# Bound levels of a Morse physisorption well

## Statement

A molecule of mass $m$ moves along the normal of a flat, rigid surface. Let $x$ be its displacement from the potential minimum, positive away from the surface. The energy zero is the molecule at rest at infinite distance. The Morse well is

$$V(x)=D\left(e^{-2ax}-2e^{-ax}\right),\qquad -\infty<x<\infty,$$

with depth $D>0$ and range parameter $a>0$, an inverse length. Define the dimensionless strength

$$L=\frac{\sqrt{2mD}}{\hbar a}.$$

The bound levels are

$$E_v=-D\left[1-\frac{v+\tfrac12}{L}\right]^2,\qquad v=0,1,2,\dots,\qquad v+\tfrac12<L .$$

Their number is finite. It is $N=\lceil L-\tfrac12\rceil$ for $L>\tfrac12$ and zero for $L\le\tfrac12$, where $\lceil z\rceil$ is the smallest integer not below $z$.

The premises are a point molecule without internal motion, a potential that depends on $x$ alone, and the Morse form on the whole line. Motion along the surface then separates, and $E_v$ is the energy of the normal motion. Problems 1 to 5 prove the statement, Problems 6 and 7 draw consequences, and Problem 8 applies them to methane on platinum.

## Problem 1: The well and its harmonic quantum

Show that $V$ has its single minimum at $x=0$ with value $-D$. Find the angular frequency $\omega$ of small oscillations and express $\hbar\omega$ through $D$ and $L$.

### Solution

**Answer.**

$$\omega=a\sqrt{\frac{2D}{m}},\qquad \hbar\omega=\frac{2D}{L}.$$

**Proof.** Completing the square gives

$$V(x)=D\left(1-e^{-ax}\right)^2-D .$$

The square is non-negative and vanishes at $x=0$ alone, where $V=-D$. The derivative

$$V'(x)=2aD\,e^{-ax}\left(1-e^{-ax}\right)$$

is negative for $x<0$ and positive for $x>0$, so there is no other stationary point at finite $x$. For $x\to\infty$ the potential tends to zero, and for $x\to-\infty$ it grows without bound.

Near the minimum, $1-e^{-ax}=ax+O(x^2)$, hence $V=-D+Da^2x^2+O(x^3)$. Comparison with $\tfrac12m\omega^2x^2$ gives $m\omega^2=2Da^2$. Since $\hbar a=\sqrt{2mD}/L$,

$$\hbar\omega=\hbar a\sqrt{\frac{2D}{m}}=\frac{\sqrt{2mD}}{L}\sqrt{\frac{2D}{m}}=\frac{2D}{L}.$$

Thus $L/2$ is the well depth counted in harmonic quanta.

## Problem 2: An equation with two pure numbers

For $E<0$ define

$$s=\frac{\sqrt{-2mE}}{\hbar a}>0 .$$

Rewrite the stationary Schrödinger equation with the variable $y=2Le^{-ax}$.

### Solution

**Answer.** With $\theta=y\,\dfrac{d}{dy}$,

$$\theta^2\psi=\left(\frac{y^2}{4}-Ly+s^2\right)\psi,\qquad E=-D\,\frac{s^2}{L^2}.$$

**Proof.** The Schrödinger equation is

$$-\frac{\hbar^2}{2m}\frac{d^2\psi}{dx^2}+D\left(e^{-2ax}-2e^{-ax}\right)\psi=E\psi .$$

Multiply by $2m/(\hbar^2a^2)$ and use $L^2=2mD/(\hbar^2a^2)$:

$$\frac{1}{a^2}\frac{d^2\psi}{dx^2}=\left[L^2e^{-2ax}-2L^2e^{-ax}+s^2\right]\psi .$$

From $dy/dx=-ay$ follows $\dfrac1a\dfrac{d}{dx}=-\theta$, so the left side is $\theta^2\psi$. On the right, $L^2e^{-2ax}=y^2/4$ and $2L^2e^{-ax}=Ly$. The ratio of the definitions of $s^2$ and $L^2$ is $-E/D$, which gives the energy.

Large distance corresponds to $y\to0$, and the repulsive side to $y\to\infty$. The norm becomes

$$\int_{-\infty}^{\infty}|\psi|^2dx=\frac1a\int_0^\infty|\psi|^2\,\frac{dy}{y}.$$

## Problem 3: The condition at large distance

Find which solutions are square-integrable near $y=0$, and show that no bound state has $E\ge0$.

### Solution

**Answer.** For $E<0$ the admissible solution behaves as $y^s$, which is $e^{-sax}$ up to a factor. For $E\ge0$ no nonzero solution is square-integrable.

**Proof.** The point $y=0$ is a regular singular point. Inserting $\psi\sim y^r$ gives $r^2=s^2$ in leading order.

*Case $E<0$.* One solution starts with $y^{s}$, the other with $y^{-s}$. If $2s$ is an integer, the second may also contain $y^s\ln y$, but its leading term remains $y^{-s}$. Near zero,

$$\int_0 y^{2s}\,\frac{dy}{y}<\infty,\qquad \int_0 y^{-2s}\,\frac{dy}{y}=\infty .$$

The coefficient of the second solution must therefore vanish.

*Case $E=0$.* The leading behaviour is $A+B\ln y$. Its squared modulus integrated with $dy/y$ diverges unless $A=B=0$.

*Case $E>0$.* Now $s^2=-\kappa^2$ with $\kappa>0$, and the leading behaviour is $Ay^{i\kappa}+By^{-i\kappa}$. Averaged over a period in $\ln y$, its squared modulus is $|A|^2+|B|^2$. The range of $\ln y$ towards $-\infty$ is infinite, so the norm diverges unless both coefficients vanish.

## Problem 4: The condition on the repulsive side

Write $\psi=y^se^{-y/2}w(y)$ with $w(0)=1$. Derive the equation for $w$ and show that a bound state requires $w$ to be a polynomial.

### Solution

**Answer.** With $\mu=L-s-\tfrac12$,

$$y\,w''+(2s+1-y)\,w'+\mu\,w=0,$$

and the solution is square-integrable if and only if $\mu=v$ with $v=0,1,2,\dots$

**Proof.** Since $\theta\left(y^se^{-y/2}\right)=(s-y/2)\,y^se^{-y/2}$, each $\theta$ acting on $\psi$ becomes $\theta+s-y/2$ acting on $w$. Applying it twice gives

$$\left(\theta+s-\frac y2\right)^2w=\theta^2w+(2s-y)\,\theta w+\left[\left(s-\frac y2\right)^2-\frac y2\right]w .$$

Set this equal to $\left(y^2/4-Ly+s^2\right)w$. The terms $s^2$ and $y^2/4$ cancel:

$$\theta^2w+(2s-y)\,\theta w+y\left(L-s-\tfrac12\right)w=0 .$$

With $\theta^2w=y^2w''+yw'$, division by $y$ gives the stated equation.

Now put $w=\sum_k c_ky^k$ with $c_0=1$. The coefficient of $y^k$ yields

$$c_{k+1}=\frac{k-\mu}{(k+1)(k+2s+1)}\,c_k .$$

*The series does not end.* If $\mu$ is not a non-negative integer, no coefficient vanishes. The factor $(k-\mu)/(k+2s+1)$ tends to one, so from some index $K$ on it exceeds $\tfrac34$. The later coefficients then share one sign and satisfy

$$|c_k|\ge |c_K|\,\frac{K!}{k!}\left(\frac34\right)^{k-K},\qquad k\ge K .$$

Hence $|w|$ is at least a positive constant times $e^{3y/4}$, minus a polynomial. The function $|\psi|$ then grows at least as a constant times $y^se^{y/4}$, and the norm diverges at $y\to\infty$.

*The series ends.* If $\mu=v$, the factor $k-\mu$ vanishes at $k=v$, and $w$ is a polynomial of degree $v$. The factor $e^{-y/2}$ secures convergence at large $y$, and $y^s$ with $s>0$ secures it at small $y$.

## Problem 5: Levels and their number

Derive $E_v$, count the levels, and find the depth at which level $v$ appears when $m$ and $a$ are fixed.

### Solution

**Answer.** The levels are those of the opening statement. Level $v$ exists if and only if

$$D>\frac{\hbar^2a^2}{2m}\left(v+\tfrac12\right)^2 .$$

**Proof.** Problem 4 requires $L-s-\tfrac12=v$, hence

$$s_v=L-v-\tfrac12 .$$

Problem 2 defines $s$ as a positive number, so a level needs $v+\tfrac12<L$. Inserting $s_v$ in $E=-Ds^2/L^2$ gives

$$E_v=-D\left[1-\frac{v+\tfrac12}{L}\right]^2 .$$

For $v+\tfrac12>L$ the square still yields a number, but it belongs to $s_v<0$, which violates the condition at large distance. For $v+\tfrac12=L$ it yields $E=0$, which Problem 3 excludes.

The non-negative integers below $L-\tfrac12$ are finite in number. For $L>\tfrac12$ there are $\lceil L-\tfrac12\rceil$ of them, and for $L\le\tfrac12$ there are none. Squaring $L>v+\tfrac12$ and inserting $L^2=2mD/(\hbar^2a^2)$ gives the threshold depth. In particular, a one-dimensional Morse well with $D\le\hbar^2a^2/(8m)$ binds no level.

## Problem 6: Gaps, and the well recovered from them

Let $\Delta_v=E_{v+1}-E_v$ for two existing neighbouring levels. Find $\Delta_v$. For a well with at least three levels, recover $L$ and $D$ from $\Delta_0$ and $\Delta_1$.

### Solution

**Answer.**

$$\Delta_v=\frac{2D}{L^2}(L-v-1),\qquad L=1+\frac{\Delta_0}{\Delta_0-\Delta_1},\qquad D=\frac{L^2}{2}\left(\Delta_0-\Delta_1\right).$$

**Proof.** Since $s_{v+1}=s_v-1$,

$$\Delta_v=\frac{D}{L^2}\left(s_v^2-s_{v+1}^2\right)=\frac{D}{L^2}\left(2s_v-1\right)=\frac{2D}{L^2}(L-v-1).$$

Each gap is smaller than the preceding one by the same amount, $\Delta_0-\Delta_1=2D/L^2$. This is the third relation of the answer. Dividing $\Delta_0=2D(L-1)/L^2$ by it gives $L-1$, which is the second.

If $m$ is known, the range parameter follows as $a=\sqrt{2mD}/(\hbar L)$. Two gaps thus fix the entire well under the premise that it has the Morse form.

## Problem 7: The lowest state

For $L>\tfrac12$ find the normalised lowest state, its most probable displacement $x^*$, and its mean potential and kinetic energies.

### Solution

**Answer.**

$$\psi_0=\sqrt{\frac{a}{\Gamma(2L-1)}}\;y^{L-1/2}e^{-y/2},\qquad x^*=-\frac1a\ln\left(1-\frac1{2L}\right),$$

$$\langle V\rangle=-D\left(1-\frac1{2L}\right),\qquad \langle T\rangle=\frac{D}{2L}\left(1-\frac1{2L}\right).$$

**Proof.** For $v=0$ the polynomial is $w=1$ and $s_0=L-\tfrac12$. The norm of $y^{L-1/2}e^{-y/2}$ is

$$\frac1a\int_0^\infty y^{2L-2}e^{-y}\,dy=\frac{\Gamma(2L-1)}{a}.$$

The probability density in $x$ is proportional to $y^{2L-1}e^{-y}$. Its logarithm has zero slope at $y=2L-1$, where its second derivative in $\ln y$ is $-y<0$. With $y=2Le^{-ax}$ this gives $x^*$. The logarithm is negative, so $x^*>0$: the zero-point motion shifts the most probable position away from the surface.

The same gamma integrals yield

$$\langle y\rangle=2L-1,\qquad \langle y^2\rangle=2L(2L-1).$$

In terms of $y$ the potential is $V=D\left[y^2/(4L^2)-y/L\right]$. Its mean is therefore

$$\langle V\rangle=D\,\frac{2L-1}{2L}-D\,\frac{2L-1}{L}=-D\left(1-\frac1{2L}\right).$$

Subtracting it from $E_0=-D\left(1-\tfrac{1}{2L}\right)^2$ leaves the stated $\langle T\rangle$.

## Problem 8: Methane on Pt(111)

Treat CH$_4$ on Pt(111) as a model system: a point of mass 16.043 amu in a Morse well with an assumed depth of 150 meV and an assumed range parameter of 1.0 Å$^{-1}$.

1. Find $L$, the number of levels and the level energies.
2. Find the change when CD$_4$, of mass 20.067 amu, moves in the same well.
3. Describe the phonons of platinum by a Debye spectrum. From which levels does energy conservation permit desorption by absorption of one phonon, if the energy of motion along the surface stays unchanged?

### Solution

**Answer.** The model well has $L=$ 33.93 and supports 34 levels for CH$_4$. For CD$_4$ it supports 38. Desorption by one phonon is permitted by energy conservation from the highest 13 levels of CH$_4$. These results belong to the model, since they rest on the assumed $D$ and $a$.

**Part 1.** The definition of $L$ gives 33.93. Subtracting $\tfrac12$ and rounding up gives 34 levels, numbered from $v=0$ to $v=$ 33. Selected energies are:

| Level $v$ | $E_v$ / meV |
|---|---|
| 0 | −145.6 |
| 1 | −137.0 |
| 2 | −128.7 |
| 20 | −23.50 |
| 21 | −20.13 |
| 33 | −0.0243 |

The lowest gap is 8.58 meV, while the harmonic quantum $2D/L$ is 8.84 meV. Their ratio is $1-1/L$, by Problems 1 and 6.

Removing the molecule from the lowest level to rest at infinity takes 145.6 meV. This is less than $D$ by the zero-point energy of 4.39 meV. The most probable displacement in this level is 0.0148 Å outwards from the minimum.

**Part 2.** With $D$ and $a$ unchanged, $L$ is proportional to $\sqrt m$. For CD$_4$ it is 37.95, which gives 38 levels. The lowest level lies at −146.1 meV, deeper than that of CH$_4$ by 0.461 meV. The sign follows from the formula: for $L>\tfrac12$, a larger $L$ brings $1-1/(2L)$ closer to one and lowers $E_0$ towards $-D$.

**Part 3.** The compiled Debye temperature of Pt is $\Theta=$ 240 K (listed by Wikipedia, temperature not stated). The Debye spectrum ends at $k_B\Theta=$ 20.7 meV. A free molecule has normal energy of at least zero, so one absorbed phonon must supply at least $-E_v$. The condition is

$$D\,\frac{s_v^2}{L^2}\le k_B\Theta .$$

With $s_v=L-v-\tfrac12>0$, taking the root gives

$$v\ge L-\tfrac12-L\sqrt{\frac{k_B\Theta}{D}} .$$

The smallest such integer is $v=$ 21. The table shows the crossing: $-E_v$ exceeds the phonon limit at $v=$ 20 and falls below it at $v=$ 21. From the lower levels, including $v=0$, desorption through phonon absorption alone needs more than one phonon under these premises.

The one-phonon condition $D\,s_v^2/L^2\le k_B\Theta$ is drawn for CH$_4$ with $D=$ 150 meV and $a=$ 1.0 Å$^{-1}$ as the energy $-E_v$ against $v$, together with the phonon limit of 20.7 meV. Only integer $v$ are levels; the line between them guides the eye. It crosses the limit between $v=$ 20 and $v=$ 21, and it flattens towards zero as the gaps shrink, so that more than a third of the levels lie within reach of one phonon although the limit is only a small part of the depth.

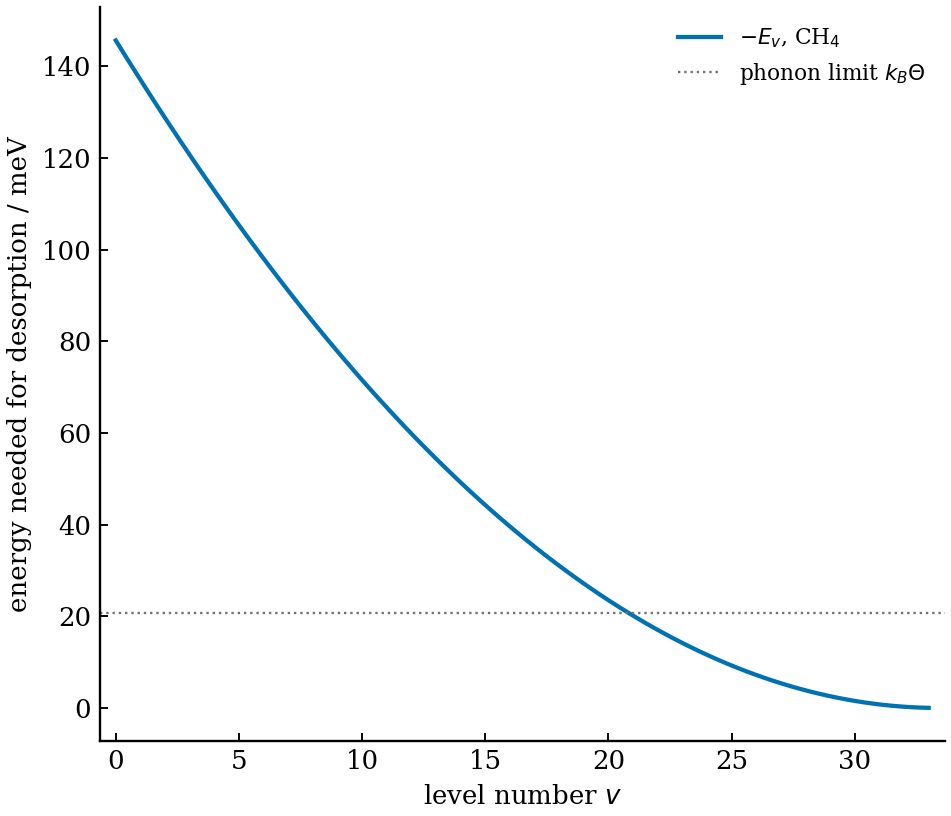

